\section*{Margin comments on the Finnis--Paxton multipole Hamiltonian, its forces and the crystal field}

\paragraph{What is assumed.}
The system is a finite set of sites $\mathbf R$, written $R$ in subscripts. Each carries real orbitals $\phi_{RL}(\mathbf r)=u_{Rl}(r)Y_L(\hat{\mathbf r})$. Here $\mathbf r$ is measured from the site, $L=(l,m)$, and the $Y_L$ are real spherical harmonics, orthonormal on the unit sphere. Charges are counted in electrons, so an anion has a positive excess. A potential is the potential energy of one electron, and $e^2=q_e^2/4\pi\varepsilon_0$, with $q_e$ the elementary charge. There are four premises.
\begin{enumerate}
\item The orbitals are orthonormal, have one radial function for each $l$ on a site, and move rigidly with their sites.
\item The electrons occupy real orthonormal vectors $c_n$ with fixed occupations $f_n$, spin included and equal for degenerate states. The density matrix is $\rho=\sum_n f_n c_nc_n^{T}$.
\item The charge is a sum of site clouds, each built from products of orbitals on one site and from a point core that compensates $q_R^0$ electrons. The clouds lie inside spheres that do not overlap.
\item The energy is
\begin{equation}\label{eq:E}
E=\mathrm{Tr}\,\rho H^0+E_2+E_{\rm pair},
\end{equation}
where the real symmetric matrix $H^0$ and the pair energy $E_{\rm pair}$ depend on the positions but not on $\rho$. The term $E_2$ is the Coulomb energy between different clouds plus $\frac12U_R\,\delta q_R^2$ for each site, where $U_R$ is a constant and $\delta q_R$ is the excess number of electrons.
\end{enumerate}

\paragraph{Where $\Delta$ and $C$ come from.}
By premise 3 the cloud of site $R$ and its excess are
\begin{equation}
\delta n_R(\mathbf r)=\sum_{L'L''}\rho_{RL',RL''}\,\phi_{RL'}\phi_{RL''}-q_R^0\,\delta^3(\mathbf r),
\qquad
\delta q_R=\sum_{L'}\rho_{RL',RL'}-q_R^0 .
\end{equation}
Define its moments by $Q_{RL}=\int\delta n_R\,r^lY_L\,d^3r$. Each integral separates into a radial and an angular factor,
\begin{equation}
\Delta_{l'l''l}=\int_0^\infty u_{Rl'}u_{Rl''}\,r^{l+2}\,dr,
\qquad
C_{L'L''L}=\int Y_{L'}Y_{L''}Y_L\,d\Omega ,
\end{equation}
with the site index on $\Delta$ suppressed. The core contributes to $l=0$, where $Y_0=1/\sqrt{4\pi}$, and so
\begin{equation}\label{eq:Q}
Q_{RL}=\sum_{L'L''}\rho_{RL',RL''}\,\Delta_{l'l''l}\,C_{L'L''L}-\frac{q_R^0}{\sqrt{4\pi}}\,\delta_{L0}.
\end{equation}
Normalisation gives $\Delta_{l'l'0}=1$ and $C_{L'L''0}=\delta_{L'L''}/\sqrt{4\pi}$, hence $Q_{R0}=\delta q_R/\sqrt{4\pi}$.

\paragraph{Why $E_2$ is a quadratic form.}
For points in two different spheres, $r+r'<|\mathbf R-\mathbf R'|$. The Coulomb kernel then obeys Laplace's equation in both $\mathbf r$ and $\mathbf r'$, and can be expanded in solid harmonics of both:
\begin{equation}\label{eq:B}
\frac{e^2}{|\mathbf R+\mathbf r-\mathbf R'-\mathbf r'|}
=\sum_{LL'}B_{RL,R'L'}\;r^lY_L(\hat{\mathbf r})\;r'^{\,l'}Y_{L'}(\hat{\mathbf r}').
\end{equation}
This defines the coefficients $B$, which are functions of $\mathbf R-\mathbf R'$. Exchanging the two points leaves the kernel unchanged, so $B_{RL,R'L'}=B_{R'L',RL}$. Integration over the other clouds gives their potential inside sphere $R$:
\begin{equation}\label{eq:V}
V_R(\mathbf r)=\sum_LV_{RL}\,r^lY_L(\hat{\mathbf r}),
\qquad
V_{RL}=\sum_{R'\ne R}\sum_{L'}B_{RL,R'L'}\,Q_{R'L'} .
\end{equation}
The energy of cloud $R$ in this potential is $\int\delta n_RV_R\,d^3r=\sum_LQ_{RL}V_{RL}$. A sum over sites counts each pair twice, and therefore
\begin{equation}\label{eq:E2}
E_2=\frac12\sum_R\Big(U_R\,\delta q_R^2+\sum_LQ_{RL}V_{RL}\Big).
\end{equation}

\paragraph{Where the half goes.}
Change $\rho$ at fixed positions. Both $Q$ and $V$ change, but the symmetry of $B$ makes $\sum Q\,dV=\sum V\,dQ$, the sums running over all sites and moments. The two halves add:
\begin{equation}
dE_2=\sum_R\Big(U_R\,\delta q_R\,d(\delta q_R)+\sum_LV_{RL}\,dQ_{RL}\Big).
\end{equation}
Now $d(\delta q_R)=\sum_{L'}d\rho_{RL',RL'}$, and $dQ_{RL}$ follows from \eqref{eq:Q}. Collecting the coefficient of each $d\rho_{RL',RL''}$ gives $dE=\mathrm{Tr}\,H\,d\rho$, with the Finnis--Paxton Hamiltonian
\begin{equation}\label{eq:H}
H_{RL',R'L''}=H^0_{RL',R'L''}
+\delta_{RR'}\Big(U_R\,\delta q_R\,\delta_{L'L''}+\sum_LV_{RL}\,\Delta_{l'l''l}\,C_{L'L''L}\Big).
\end{equation}
Making $E$ stationary, with a Lagrange multiplier $f_n\epsilon_n$ for the norm of each occupied vector, gives $Hc_n=\epsilon_nc_n$. Since $H$ is symmetric, its eigenvectors can be taken orthonormal. They determine $\rho$, then $Q$, then $V$, and so $H$ itself: the equations are to be solved self-consistently.

The same product $\Delta C$ turns $\rho$ into moments in \eqref{eq:Q} and turns potentials into matrix elements in \eqref{eq:H}, because the second is the derivative of the first. The $l=0$ term shifts all levels of a site by $v_R=V_{R0}/\sqrt{4\pi}=V_R(0)$. Splitting and mixing on the site come from $l\ge1$.

\paragraph{Which terms survive.}
The Gaunt coefficient $C_{L'L''L}$ obeys three rules.
\begin{itemize}
\item Inversion multiplies the integrand by $(-1)^{l'+l''+l}$, so $l'+l''+l$ must be even.
\item The product $Y_{L'}Y_{L''}$ is a polynomial of degree $l'+l''$ on the sphere and contains no harmonic of higher degree. Applying this to each pair of indices gives $|l'-l''|\le l\le l'+l''$.
\item The azimuthal factors are $\cos|m|\varphi$ or $\sin|m|\varphi$. The integral of three of them vanishes unless the number of sines is even and $|m|$ equals $|m'|+|m''|$ or $\big||m'|-|m''|\big|$.
\end{itemize}
An $spd$ basis therefore has seven radial parameters with $l\ge1$: $\Delta_{011}$, $\Delta_{022}$, $\Delta_{112}$, $\Delta_{121}$, $\Delta_{123}$, $\Delta_{222}$ and $\Delta_{224}$. Within a $d$ shell the sum in \eqref{eq:H} ends after $l=0,2,4$, and $\Delta_{224}=\langle r^4\rangle$.

\paragraph{Why the eigenvalue sum is not the energy.}
Multiply \eqref{eq:H} by $\rho$, take the trace, and use \eqref{eq:Q} and \eqref{eq:E2}:
\begin{equation}
\sum_nf_n\epsilon_n=\mathrm{Tr}\,\rho H^0+2E_2+\sum_Rq_R^0\,(U_R\,\delta q_R+v_R).
\end{equation}
The last term appears because the eigenvalues refer to all the electrons, whereas $E_2$ refers to the excess. Elimination of $\mathrm{Tr}\,\rho H^0$ from \eqref{eq:E} gives
\begin{equation}
E=\sum_nf_n\epsilon_n-E_2-\sum_Rq_R^0\,(U_R\,\delta q_R+v_R)+E_{\rm pair}.
\end{equation}

\paragraph{Why the force needs no derivative of $\rho$.}
Let a self-consistent solution vary differentiably with the positions, and move one site. The change of $E$ has an explicit part, taken at fixed $\rho$, and a part $\mathrm{Tr}\,H\,d\rho$. The second vanishes, because the $c_n$ are eigenvectors of $H$ and stay normalised:
\begin{equation}
\mathrm{Tr}\,H\,d\rho=\sum_nf_n\big(dc_n^THc_n+c_n^TH\,dc_n\big)
=\sum_nf_n\epsilon_n\,d(c_n^Tc_n)=0 .
\end{equation}
By premise 1, $\Delta$ and $C$ do not depend on the positions, so fixing $\rho$ fixes every $Q_{RL}$ and $\delta q_R$. What remains to be differentiated is $H^0$, $B$ and $E_{\rm pair}$. The moving site occurs in \eqref{eq:E2} both as the first and as the second site of $B$, which again cancels the half. The force theorem follows:
\begin{equation}\label{eq:F}
\mathbf F_R=-\mathrm{Tr}\,\rho\frac{\partial H^0}{\partial\mathbf R}
-\sum_{R'\ne R}\sum_{LL'}Q_{RL}\frac{\partial B_{RL,R'L'}}{\partial\mathbf R}Q_{R'L'}
-\frac{\partial E_{\rm pair}}{\partial\mathbf R}.
\end{equation}

\paragraph{What its first two terms mean.}
If all $V_{RL}$ and $\delta q_R$ are frozen in \eqref{eq:H}, then $\partial H/\partial\mathbf R=\partial H^0/\partial\mathbf R$. By the Hellmann--Feynman theorem the first term of \eqref{eq:F} is thus minus the gradient of the band energy at fixed potentials. In \eqref{eq:B}, differentiation with respect to $\mathbf R$ is the same as differentiation with respect to $\mathbf r$. The second term is thus the classical force on a rigid cloud in the field of the others:
\begin{equation}
\mathbf F_R=-\frac{\partial}{\partial\mathbf R}\sum_nf_n\epsilon_n\bigg|_{V,\,\delta q}
-\int\delta n_R\,\nabla V_R\,d^3r-\frac{\partial E_{\rm pair}}{\partial\mathbf R}.
\end{equation}
The gradient of a solid harmonic of degree $l+1$ is harmonic of degree $l$, so a moment of order $l$ takes its force from the potential of order $l+1$. For a $d$ shell the Hamiltonian involves $V_{RL}$ up to $l=4$ and the force up to $l=5$.

\paragraph{Why one number describes a cubic field.}
Take a $d$ shell whose block of $H^0$ is a multiple of the unit matrix. Surround it with neighbours that carry an excess $Z$ and no higher moments, at distance $a$ in directions $\mathbf n_j$. The Legendre expansion for $r<a$ gives
\begin{equation}\label{eq:leg}
V_R(\mathbf r)=Ze^2\sum_l\frac{r^l}{a^{l+1}}\sum_jP_l(\hat{\mathbf r}\cdot\mathbf n_j).
\end{equation}
Consider an octahedron with its vertices on the axes, a cube with its faces normal to the axes, or a tetrahedron of alternate corners of that cube. Each is unchanged by permuting $x,y,z$ and by reversing two of them. The terms of even $l$ are also unchanged by inversion, so they are symmetric polynomials in $x^2,y^2,z^2$. Terms of odd $l$, such as the tetrahedron's $xyz$, have no $d$--$d$ elements by the parity rule.

A symmetric polynomial of degree two is a multiple of $r^2$, which is not harmonic, so the $l=2$ term vanishes. In degree four the symmetric polynomials are combinations of $x^4+y^4+z^4$ and $r^4$, whose Laplacians are $12r^2$ and $20r^2$. The $l=4$ term must therefore be
\begin{equation}
V^{(4)}=A\,K(\mathbf r),\qquad K=x^4+y^4+z^4-\tfrac35r^4 .
\end{equation}
On the $z$ axis $K=\frac25r^4$. Comparison with \eqref{eq:leg} along that axis fixes the amplitude:
\begin{equation}\label{eq:A}
A=\frac52\,\frac{Ze^2}{a^5}\,S,\qquad S=\sum_jP_4(n_{jz}),\qquad P_4(t)=\frac{35t^4-30t^2+3}{8}.
\end{equation}

\paragraph{The angular integrals.}
The orbitals $xy$, $yz$ and $zx$ differ in their reflection parities from one another and from $x^2-y^2$ and $3z^2-r^2$. The last two differ in parity under $x\leftrightarrow y$. Hence $K$ is diagonal in this basis. A cyclic permutation of the axes permutes the first three orbitals and rotates the last two into each other. This leaves a triplet $t_{2g}$ and a doublet $e_g$, called $t_2$ and $e$ in the tetrahedron.

Averages over the unit sphere, written with a bar, are given by
\begin{equation}
\overline{x^{2i}y^{2j}z^{2k}}=\frac{(2i-1)!!\,(2j-1)!!\,(2k-1)!!}{(2i+2j+2k+1)!!},\qquad(-1)!!=1 .
\end{equation}
With $w=x^4+y^4+z^4$ they yield
\begin{equation}
\begin{aligned}
\overline{x^2y^2}&=\frac1{15},&
\overline{x^2y^2\,w}&=\frac{15+15+3}{945}=\frac{11}{315},\\
\overline{(x^2-y^2)^2}&=\frac4{15},&
\overline{(x^2-y^2)^2\,w}&=\frac{2(105+9+9)-2\cdot33}{945}=\frac4{21}.
\end{aligned}
\end{equation}
The expectation of $w$ is the ratio in each row: $11/21$ for the triplet and $5/7$ for the doublet. Subtract $3/5$ and multiply by $A\langle r^4\rangle$ to obtain the shifts from the common level,
\begin{equation}
\epsilon(t_{2g})=-\frac8{105}A\langle r^4\rangle,\qquad
\epsilon(e_g)=\frac4{35}A\langle r^4\rangle .
\end{equation}
Their difference is $\frac4{21}A\langle r^4\rangle$. With \eqref{eq:A} the splitting of the on-site block becomes
\begin{equation}\label{eq:D}
D\equiv\epsilon(e_g)-\epsilon(t_{2g})=\frac{10}{21}\,S\,\frac{Ze^2\langle r^4\rangle}{a^5},
\qquad
\epsilon(e_g)=\tfrac35D,\quad\epsilon(t_{2g})=-\tfrac25D .
\end{equation}
The mean of the five levels is unshifted, since $2\cdot\frac35-3\cdot\frac25=0$.

\paragraph{Where $5/3$, $-8/9$ and $-4/9$ come from.}
The octahedron has two neighbours with $P_4(\pm1)=1$ and four with $P_4(0)=3/8$, so $S=7/2$. Every cube corner has $n_z^2=1/3$ and $P_4=-7/18$. Thus $S=-28/9$ for the cube and $S=-14/9$ for the tetrahedron. At equal $Z$, $a$ and $\langle r^4\rangle$,
\begin{equation}\label{eq:res}
D_{\rm oct}=\frac53\,\frac{Ze^2\langle r^4\rangle}{a^5},\qquad
D_{\rm cube}=-\frac89D_{\rm oct},\qquad
D_{\rm tet}=-\frac49D_{\rm oct}.
\end{equation}
For anions, $Z>0$, the doublet lies above the triplet in the octahedron and below it in the cube and the tetrahedron.

\paragraph{Numbers for a model of fluorite ZrO$_2$.}
Put Zr on a face-centred cubic lattice of cube edge $a_0$, with O at $(\pm1,\pm1,\pm1)a_0/4$ from each Zr. The first shell is a cube with $a=\sqrt3\,a_0/4$. Assume $a_0=5.1$~\AA\ and $\langle r^4\rangle=2$~\AA$^4$ for the Zr $d$ orbital. Assume also the ionic limit: no hopping, full $s$ and $p$ shells on O, and an empty $d$ shell on Zr. The excess is then $Z=2$ on O and $-2Z$ on Zr. Full and empty shells are spherical, so the neighbours have no higher moments. The results below are those of this model.

With $e^2=14.40$~eV\,\AA\ and $a=2.21$~\AA, equation \eqref{eq:res} gives $D_{\rm oct}=1.83$~eV, and the oxygen cube gives $D_1=-1.62$~eV. The potential is linear in the charges, and each further shell has cubic symmetry. Each therefore adds a term \eqref{eq:D} with its own excess, distance and $S$. For the first three shells:

\begin{center}
\begin{tabular}{lccccc}
Shell & Typical site ($a_0/4$) & Excess & Distance (\AA) & $S$ & Term in $D$ (eV)\\
\hline
8 O & $(1,1,1)$ & $Z$ & $2.21$ & $-3.11$ & $-1.625$\\
12 Zr & $(2,2,0)$ & $-2Z$ & $3.61$ & $-1.75$ & $0.157$\\
24 O & $(3,1,1)$ & $Z$ & $4.23$ & $3.01$ & $0.061$
\end{tabular}
\end{center}

The second and third shells oppose the first without reversing its sign. Together the three give $D=-1.41$~eV, with the doublet at $-0.844$~eV and the triplet at $+0.562$~eV relative to the mean $d$ level.

The splitting is positive for the octahedron and negative for the cube and the tetrahedron, and its size falls as $a^{-5}$, as the figure shows for $Z=2$ and $\langle r^4\rangle=2$~\AA$^4$. The curve for three fluorite shells, with the whole lattice scaled in proportion to $a$, stays at 0.87 times that of the oxygen cube alone. The vertical line marks the Zr--O distance of the model, $a=2.21$~\AA.

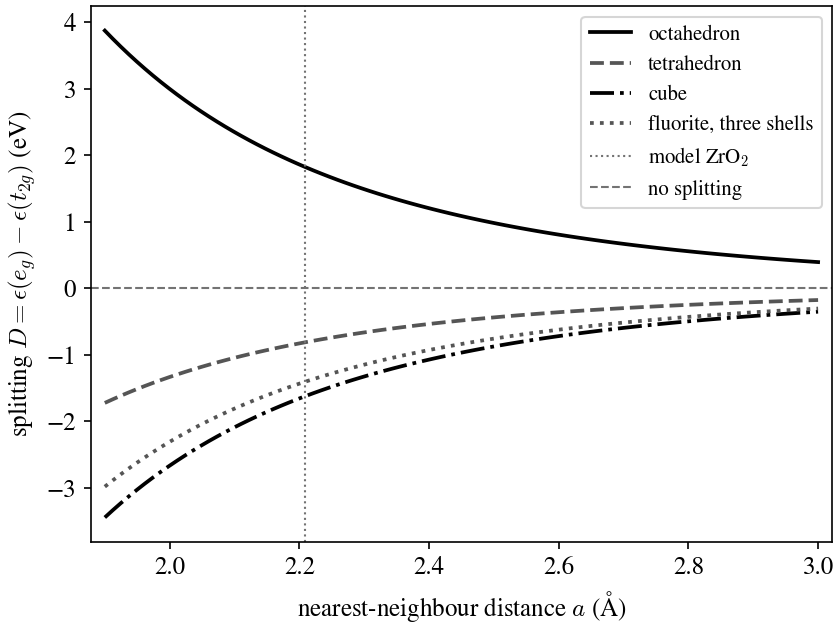

Finally, place one electron in the doublet, half in each orbital, and hold the other charges fixed. By \eqref{eq:Q} and \eqref{eq:H}, its $l=4$ moments interact with the oxygen cube with energy $\sum_mQ_{R,4m}V_{R,4m}=\frac35D_1$, which varies as $a^{-5}$ at fixed moments. The eight O sites are equivalent and lie on threefold axes, so the forces on them are radial and equal in size. A uniform expansion of the cube then gives the contribution of these moments to \eqref{eq:F} for each O, counted positive outward:
\begin{equation}
F^{(4)}=-\frac18\,\frac{\partial}{\partial a}\Big(\frac35D_1\Big)=\frac{3D_1}{8a}.
\end{equation}
Its value is $-0.276$~eV/\AA, directed towards Zr. An electron in the doublet, whose orbitals vanish along the body diagonals, repels the oxygen ions less than a spherical cloud of the same charge does.